**Lecturer:** Here is the problem. Oxide break-up has left empty pores along an Al–Al bond at 450 °C. A model metal stands in for the aluminium. How fast does one pore shrink at the start, and when does it close?

| Quantity | Value | Status |
|---|---|---|
| Bonding pressure $P$, total force per total area | 20 MPa | given |
| Initial pore radius $a_0$ in the bond plane | 1000 nm | given |
| Half-spacing $b$ | 3000 nm | given |
| Boundary diffusivity $D_b$ | 8 × 10⁻¹¹ m²/s | assumed |
| Boundary width $\delta$ | 0.5 nm | assumed |
| Atomic volume $\Omega$ | 0.017 nm³ | assumed |
| Surface energy $\gamma$, isotropic | 1 J/m² | assumed |
| Angle $\psi$ between pore surface and bond plane at the rim | 70° | assumed |

Each pore sits at the centre of a circular cell of fixed radius $b$, with no flux through the cell's rim. The grains are rigid, and atoms move between boundary and pore by boundary diffusion. Surface diffusion is fast enough to keep the pore a lens of two equal spherical caps.

**Student:** Rigid grains can't fill a hole.

**Lecturer:** They can approach each other if atoms leave the boundary between them. Let the approach speed be $v$, the compressive stress on the boundary $p(r)$, and the chemical potential there $p\Omega$, measured from flat, unstressed metal. The outward volume flux per unit length is

$$J=-M\frac{dp}{dr},\qquad M=\frac{D_b\delta\Omega}{kT}.$$

Each unit area of boundary gives up volume at the rate $v$, so

$$\frac1r\frac{d(rJ)}{dr}=v,\qquad J(b)=0\;\Rightarrow\; J=-\frac{v(b^2-r^2)}{2r}.$$

The minus sign means flow towards the pore.

**Student:** The pore is empty. Surely $p=0$ at its edge?

**Lecturer:** Chemical potential is continuous there, and the concave pore surface has potential $-s\Omega$. With cap radius $a/\sin\psi$,

$$s=\frac{2\gamma\sin\psi}{a}.$$

So $p(a)=-s$, a tension. Integrating $dp/dr=-J/M$ gives

$$p(r)=-s+\frac{v}{2M}\left[b^2\ln\frac ra-\frac{r^2-a^2}{2}\right].$$

With $q=(a/b)^2$, the force on the boundary is

$$\int_a^b 2\pi r\,p\,dr=-\pi b^2(1-q)s+\frac{\pi b^4v}{4M}F(q),$$

$$F(q)=\ln\frac1q-\frac{(3-q)(1-q)}{2}.$$

**Student:** Set that equal to $\pi b^2P$, and the drive is $P+(1-q)s$.

**Lecturer:** You've left out a force. A cut just above the bond plane also severs the pore surface, whose tension pulls the grains together with

$$2\pi a\,\gamma\sin\psi=\pi a^2s=\pi b^2qs.$$

The boundary must carry $\pi b^2(P+qs)$. The two capillary parts add up to $s$:

$$v=\frac{4M(P+s)}{b^2F(q)}.$$

**Student:** Can you prove that without the cut?

**Lecturer:** Use power. With $\gamma_b=2\gamma\cos\psi$ as the boundary energy, shrinking the lens releases interfacial energy $s$ per unit of pore volume lost. The load supplies $P$ per unit of the same volume. Diffusion dissipates

$$\int_a^b\frac{J^2}{M}2\pi r\,dr=\frac{\pi b^4v^2}{4M}F(q).$$

Equating this to $\pi b^2v(P+s)$ gives the same $v$.

**Student:** But only $\pi(b^2-a^2)v$ of metal arrives at the pore. Why use $\pi b^2v$?

**Lecturer:** The approaching grains remove another $\pi a^2v$ of pore volume. Together,

$$-\frac{dV}{dt}=\pi b^2v=\frac{4\pi D_b\delta\Omega\,(P+s)}{kT\,F(q)}.$$

Now the numbers, at $T=$ 723.15 K:

- $M=$ 6.81 × 10⁻²⁹ m³/(Pa s), since m³/s × m³/J = m³/(Pa s)
- $s=$ 1.88 MPa, so $P+s=$ 21.9 MPa
- $q=$ 0.111 and $F=$ 0.913
- $-dV/dt=$ 2.05 × 10⁻²⁰ m³/s
- $v=$ 0.725 nm/s

**Student:** Then I divide the pore volume by that rate and go home.

**Lecturer:** The lens has volume

$$V=Ca^3,\qquad C=\frac{2\pi(2-3\cos\psi+\cos^3\psi)}{3\sin^3\psi}.$$

Here $C=$ 2.56 and $V_0=$ 2.56 × 10⁻¹⁸ m³, so your estimate is 125 s. But $s$ and $F$ both change as $a$ falls. Put $dV=3Ca^2\,da$ into the rate law and integrate:

$$t=\frac{3C}{4\pi M}\int_0^{a_0}\frac{a^2F(a^2/b^2)}{P+2\gamma\sin\psi/a}\,da.$$

The units are (Pa s/m³) × (m³/Pa) = s. Numerical integration gives $t=$ 192 s.

The full integration is compared with your estimate at the constant initial rate, as the time needed to remove a given fraction of $V_0$. Both curves hold $P=$ 20 MPa, $a_0=$ 1000 nm, $b=$ 3000 nm and the temperature at 450 °C. They start with the same slope, but the full curve then bends upwards, away from your straight line.

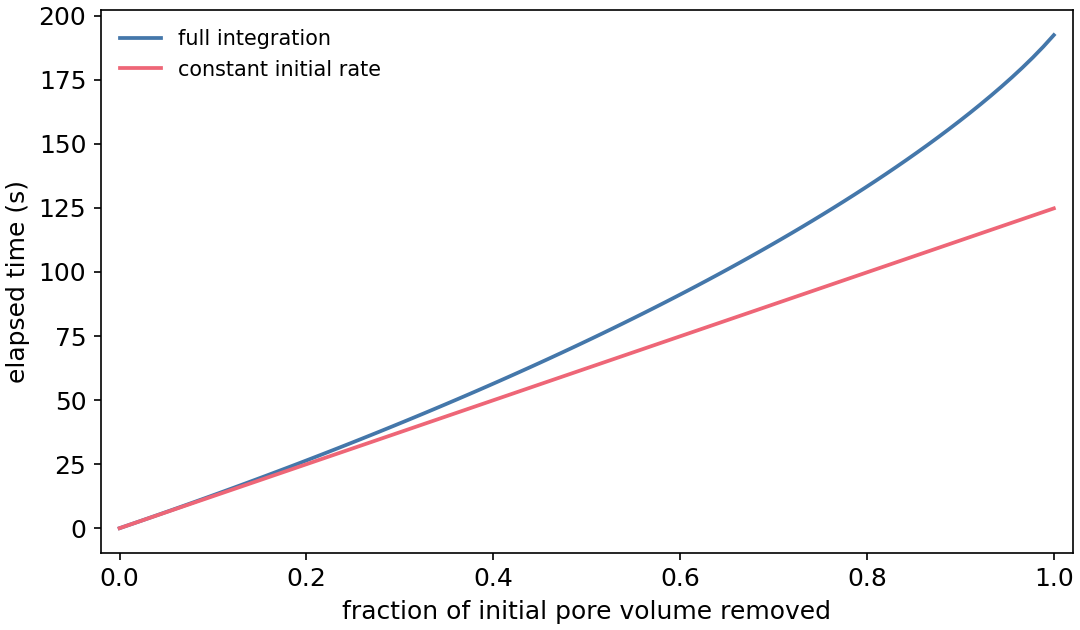

**Student:** Longer than mine, although the capillary stress rises?

**Lecturer:** Yes. $F$ rises too, because the flux must converge on a smaller rim, and over the whole closure that outweighs the gain in $s$. For this model, the pore starts shrinking at 2.05 × 10⁻²⁰ m³/s and closes after 192 s.